# Why an ordinary thin layer does not polarize itself

Put an insulating layer in an electric field and its charges shift: positive one way, negative the other. The shifted charges make a field of their own, which acts back on the layer. Could that field ever keep the charges apart after the outside field is gone?

Consider a simple model of one layer, with a steady field and two sheets of opposite charge 5 Å apart. The layer is not a ferroelectric: its binding draws shifted charges back, like a spring. The charge varies in ripples along the layer; moving right in the figure makes them shorter.

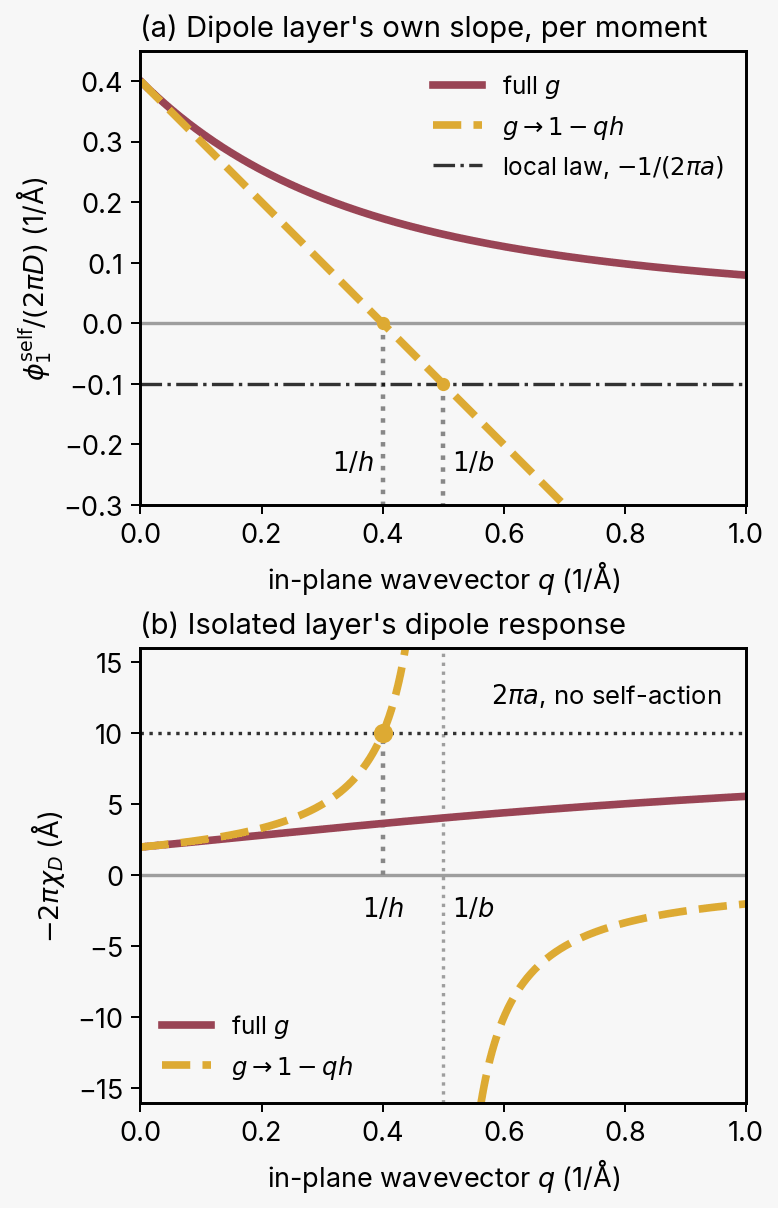

In the upper panel, a positive value means that the layer's own field opposes the shift. The dash-dotted line marks the opposite case: a field that helps just enough to hold the spring stretched. A curve's height above that line is therefore the layer's resistance to being polarized, and one divided by this height is its response, drawn below.

Try it at the mark $1/b$. The dark red curve lies about 0.25 Å$^{-1}$ above the dash-dotted line, so the response should be about 4 Å. The lower panel agrees.

The yellow line has no height left there. It keeps only the first correction for the layer's thickness, which is good for long ripples. Followed too far, it turns the opposing field into a helping one, and at $1/b$ the response grows without limit: a layer polarized by nothing. Beyond that, the layer would even polarize against the outside field.

The full calculation forbids this for a plain reason. Each charged sheet feels its own potential at full strength, but that of the opposite sheet only after it has faded across the gap. The positive sheet therefore always sits at the higher potential, and the layer's own field pushes the charges back together, as the spring does.

Shorter ripples weaken that push, since positive and negative patches within each sheet increasingly cancel. So the dark red response climbs towards the dotted line, where only the spring would remain. Weakening a brake, however far, never makes it an engine.